Dear Marta,

A resist line under a hard mask loses width for as long as oxygen atoms can react with its wall. You asked how warm the resist may be if cooling is the sole protection of that wall. The seven problems below build the answer and end with a temperature setting for your chuck.

These premises hold throughout, unless a problem changes one of them.

\begin{itemize}
\item The mask is inert and its edge stays in place. Ions arrive vertically, so they strike the floor of the opening and miss the wall beneath the mask.
\item Every exposed wall element moves horizontally, away from the opening, at the spontaneous rate
\begin{equation}
R(T)=R_0\,e^{-E_a/kT},\qquad R_0>0,\quad E_a>0,
\label{eq:arr}
\end{equation}
where $T$ is the absolute temperature of the resist and $k$ is Boltzmann's constant.
\item The floor moves down at the ion-driven rate $V>0$, which does not depend on $T$. This is the whole vertical rate.
\item $R_0$, $E_a$ and $V$ are constant in time and the same at every depth. No protective film forms on the wall.
\end{itemize}

The depth $D$ is measured from the underside of the mask. The undercut $u$ is the horizontal distance, on one side of the opening, from the mask edge to the wall directly beneath the mask. The tolerance $a>0$ is the value below which $u/D$ must stay.

\section*{Problem 1. From two rates to one ratio}

The resist is held at a constant temperature $T$ and etched to a depth $D$. Find the shape of the wall and the ratio $u/D$.

\textbf{Solution.} The floor passes the depth $z$ at the time $z/V$ and reaches $D$ at the time $D/V$. A wall element at depth $z$ is exposed between these two times, so it recedes by
\begin{equation}
u(z)=\int_{z/V}^{D/V}R(T)\,dt=\frac{R(T)}{V}\,(D-z).
\label{eq:wall}
\end{equation}
The wall is a straight line. It starts at the mask edge position on the floor and recedes most at the top, where the exposure lasted longest. Setting $z=0$ gives the undercut, and its ratio to the depth is
\begin{equation}
\rho(T)=\frac{u}{D}=\frac{R_0}{V}\,e^{-E_a/kT}.
\label{eq:rho}
\end{equation}
The depth has cancelled. At constant temperature a longer etch enlarges $u$ and $D$ by the same factor, so stopping earlier does not improve the ratio. The same number $\rho$ is the tangent of the angle between the wall and the vertical.

\section*{Problem 2. The threshold temperature}

Find all temperatures at which $\rho(T)<a$.

\textbf{Solution.} The derivative of (\ref{eq:rho}) is
\begin{equation}
\frac{d\rho}{dT}=\frac{E_a}{kT^2}\,\rho>0 ,
\label{eq:slope}
\end{equation}
so the ratio rises steadily with temperature. It tends to $0$ as $T\to0$ and to $R_0/V$ as $T\to\infty$, without reaching either value. Two cases follow.

If $R_0\le aV$, then $\rho(T)<R_0/V\le a$ at every finite temperature. The model sets no upper limit, and no cooling is needed.

If $R_0>aV$, the ratio crosses $a$ exactly once. Taking logarithms of $\rho<a$ gives
\begin{equation}
-\frac{E_a}{kT}<\ln\frac{aV}{R_0}
\quad\Longleftrightarrow\quad
\frac{E_a}{kT}>\ln\frac{R_0}{aV}.
\end{equation}
The logarithm on the right is positive, so we may divide by it and keep the direction of the inequality:
\begin{equation}
T<T^*,\qquad T^*=\frac{E_a}{k\,\ln\!\left(R_0/aV\right)} .
\label{eq:tstar}
\end{equation}
At $T=T^*$ the ratio equals $a$. With the strict requirement $\rho<a$, a constant resist temperature may therefore come as close to $T^*$ from below as you like, but may not equal it.

\section*{Problem 3. The price of a tighter tolerance}

Let $R_0>aV$. The tolerance is tightened from $a$ to $a/m$ with $m>1$. Find the new threshold $T^*_m$. Then find how $T^*$ responds to small changes of $a$, $V$, $R_0$ and $E_a$.

\textbf{Solution.} The reciprocal of (\ref{eq:tstar}) is linear in the logarithm of the tolerance. Replacing $a$ by $a/m$ adds $\ln m$ to $\ln(R_0/aV)$:
\begin{equation}
\frac{1}{T^*_m}=\frac{1}{T^*}+\frac{k}{E_a}\ln m .
\label{eq:tight}
\end{equation}
The tolerance enters through the combination $R_0/aV$. A prefactor $m$ times larger, or a vertical rate $m$ times smaller, thus lowers the threshold by the same amount. If you know $R_0$ only to lie below $m$ times its nominal value, $T^*_m$ is the threshold to respect.

For small changes, differentiate (\ref{eq:tstar}) with respect to $\ln a$:
\begin{equation}
\frac{\partial T^*}{\partial\ln a}
=\frac{E_a}{k\left[\ln(R_0/aV)\right]^2}
=\frac{k\,T^{*2}}{E_a}.
\end{equation}
The derivative with respect to $\ln V$ is the same, and the one with respect to $\ln R_0$ has the opposite sign. At fixed rates $T^*$ is proportional to $E_a$. Together,
\begin{equation}
\frac{dT^*}{T^*}=\frac{dE_a}{E_a}
+\frac{kT^*}{E_a}\left(\frac{da}{a}+\frac{dV}{V}-\frac{dR_0}{R_0}\right).
\label{eq:sens}
\end{equation}
The factor $kT^*/E_a$ equals $1/\ln(R_0/aV)$. When $R_0/aV$ exceeds $e$, this factor is below one, and a given relative error in a rate then shifts the threshold less than the same relative error in the activation energy.

\section*{Problem 4. The threshold from two test etches}

You etch two samples in the same plasma at the constant resist temperatures $T_1<T_2$ and find the ratios $\rho_1$ and $\rho_2$. Express $E_a$ and $T^*$ through these four readings, without knowing $R_0$ or $V$.

\textbf{Solution.} By (\ref{eq:rho}), $\ln\rho$ is linear in $1/T$:
\begin{equation}
\ln\rho=\ln\frac{R_0}{V}-\frac{E_a}{k}\,\frac1T .
\end{equation}
Subtracting the two readings removes the constant term and gives
\begin{equation}
E_a=\frac{k\,\ln(\rho_2/\rho_1)}{1/T_1-1/T_2}.
\label{eq:ea}
\end{equation}
The point $(1/T^*,\,\ln a)$ lies on the same line. Subtracting it from the first reading yields $\ln(\rho_1/a)=(E_a/k)(1/T^*-1/T_1)$, and with (\ref{eq:ea})
\begin{equation}
\frac1{T^*}=\frac1{T_1}+\left(\frac1{T_1}-\frac1{T_2}\right)
\frac{\ln(\rho_1/a)}{\ln(\rho_2/\rho_1)} .
\label{eq:two}
\end{equation}
If $\rho_1>a$, the added term is positive and the threshold lies below $T_1$, as it must. If the right-hand side comes out zero or negative, the line does not reach $\ln a$ at any finite temperature. That is the case $R_0\le aV$ of Problem 2.

\section*{Problem 5. A floor that also reacts spontaneously}

Suppose the oxygen atoms also consume the floor at the rate $R(T)$, and that this adds to the ion-driven rate $V$. Find the new threshold for $0<a<1$, and decide whether $T^*$ remains a safe limit.

\textbf{Solution.} The vertical rate is now $V+R(T)$, while the top of the wall still recedes at $R(T)$. With $\rho=R/V$ as before, the new ratio is
\begin{equation}
\rho_+=\frac{R}{V+R}=\frac{\rho}{1+\rho}.
\end{equation}
The condition $\rho_+<a$ means $\rho<a(1+\rho)$, hence $\rho<a/(1-a)$. This is the old condition with $a$ replaced by $a/(1-a)$. From (\ref{eq:tstar}),
\begin{equation}
T<T^*_+,\qquad
T^*_+=\frac{E_a}{k\,\ln\!\left[(1-a)R_0/aV\right]},
\label{eq:plus}
\end{equation}
provided $(1-a)R_0>aV$. If this proviso fails, the tolerance holds at every finite temperature.

The argument of the logarithm is smaller than in (\ref{eq:tstar}), so $T^*_+>T^*$. Directly, $\rho_+<\rho$, so $\rho<a$ implies $\rho_+<a$. The limit $T^*$ is therefore safe under both assumptions about the floor. The remaining problems return to the vertical rate $V$.

\section*{Problem 6. From the resist to the chuck}

What you set is the chuck temperature $T_c$. The plasma delivers a constant heat flux $q>0$ to the wafer. Wafer and resist share one temperature $T(t)$ and have the heat capacity $C$ per area. They pass heat to the chuck through a conductance $g$ per area. The etch starts at $T(0)=T_c$. Find the highest $T_c$ for which the undercut ratio stays below $a$ however long the etch lasts. Take $R_0>aV$ and $T^*>q/g$.

\textbf{Solution.} The heat balance per area is
\begin{equation}
C\,\frac{dT}{dt}=q-g\,(T-T_c),
\end{equation}
and the solution with the stated initial value is
\begin{equation}
T(t)=T_c+\frac{q}{g}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{C}{g}.
\label{eq:warm}
\end{equation}
The resist warms towards $T_\infty=T_c+q/g$ and stays below it at every finite time. The lateral rate now changes during the etch. The top of the wall is exposed from the start, so after a time $t$
\begin{equation}
\frac{u}{D}=\frac{1}{Vt}\int_0^t R\big(T(t')\big)\,dt' .
\label{eq:mean}
\end{equation}
This is the time average of $\rho(T(t'))$. Since $\rho$ rises with temperature, the average is smaller than $\rho(T_\infty)$.

If $T_\infty\le T^*$, then $\rho(T_\infty)\le a$, and the average is below $a$ for every duration. If $T_\infty>T^*$, then $\rho(T_\infty)>a$. The average of a continuous function that approaches a limit approaches the same limit, so a sufficiently long etch exceeds the tolerance. The highest admissible chuck temperature is therefore
\begin{equation}
T_{c,\max}=T^*-\frac{q}{g}
=\frac{E_a}{k\,\ln(R_0/aV)}-\frac{q}{g}.
\label{eq:chuck}
\end{equation}
This value is itself allowed, because the resist approaches $T^*$ without reaching it. The heat capacity affects how fast the resist warms and drops out of the limit.

\section*{Problem 7. Photoresist in an oxygen plasma on the cooled chuck}

A resist layer of thickness 1200 nm is to be etched through under the hard mask, with $u/D$ below $a=0.02$. Take a model resist with the assumed values $R_0=2000$ nm/s, $E_a=0.2$ eV and $V=10$ nm/s. For the wafer on its chuck, assume $q=1$ W/cm$^2$, $g=0.05$ W/(cm$^2$\,K) and $C=0.12$ J/(cm$^2$\,K). Find the resist threshold $T^*$ and the highest chuck temperature that keeps the tolerance however long the etch lasts, and judge the chuck settings 225 K and 240 K.

\textbf{Solution.} The permitted lateral rate is $aV=0.200$ nm/s. It is smaller than $R_0$, so a threshold exists. With $\ln(R_0/aV)=9.21$, equation (\ref{eq:tstar}) gives
\begin{equation}
T^*=252.0\ \mathrm{K}.
\end{equation}
The heat flux raises the resist above the chuck by $q/g=20$ K in the steady state. If the tolerance is to hold however long the etch lasts, then by (\ref{eq:chuck}) the chuck may be no warmer than
\begin{equation}
T_{c,\max}=232.0\ \mathrm{K}.
\end{equation}

The etch lasts $D/V=120$ s, and the warming time is $\tau=2.40$ s. Putting (\ref{eq:warm}) into (\ref{eq:mean}) and integrating numerically over the whole etch gives the following results.

\begin{center}
\begin{tabular}{cccc}
chuck (K) & final limit $T_\infty$ (K) & $u/D$ & $u$ (nm)\\
\hline
225 & 245 & 0.0152 & 18.2\\
240 & 260 & 0.0262 & 31.5
\end{tabular}
\end{center}

The tolerance allows $aD=24$ nm on each side. The colder setting meets it and the warmer one does not.

How does the undercut ratio approach its final value as the etch deepens? The figure shows $u/D$ against the etched depth for the two chuck settings and for $T_{c,\max}$, with $R_0$, $E_a$, $V$, $q$, $g$ and $C$ held at the values assumed above. All three curves rise as the resist warms and then level off: the one for 240 K crosses the tolerance early in the etch, the one for $T_{c,\max}$ approaches it from below, and the one for 225 K stays well under it.

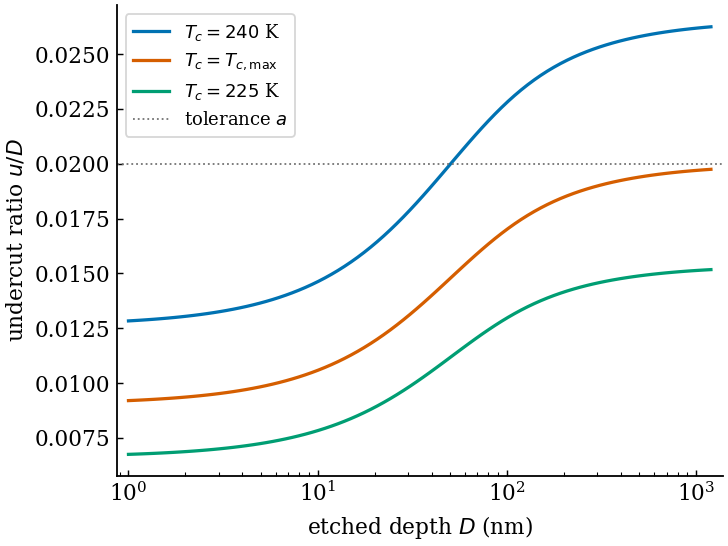

Two variations show what the limit depends on. If you halve the tolerance, (\ref{eq:tight}) with $m=2$ lowers the resist threshold to 234.4 K. The chuck limit falls by the same 17.6 K, since $q/g$ is unchanged. If the floor also reacts spontaneously, (\ref{eq:plus}) moves the resist threshold up to 252.5 K.

The assumed $R_0$ and $E_a$ can be replaced by your own readings. In this model, test etches at constant resist temperatures of 270 K and 290 K give $\rho_1=0.0370$ and $\rho_2=0.0669$. Equation (\ref{eq:two}) turns these two ratios into $T^*=252.0$ K, the threshold found above. With your measured ratios in their place, the same line gives the threshold of your resist under the premises listed at the start. Subtract your own $q/g$, and you have the chuck setting.

Yours,

Henrik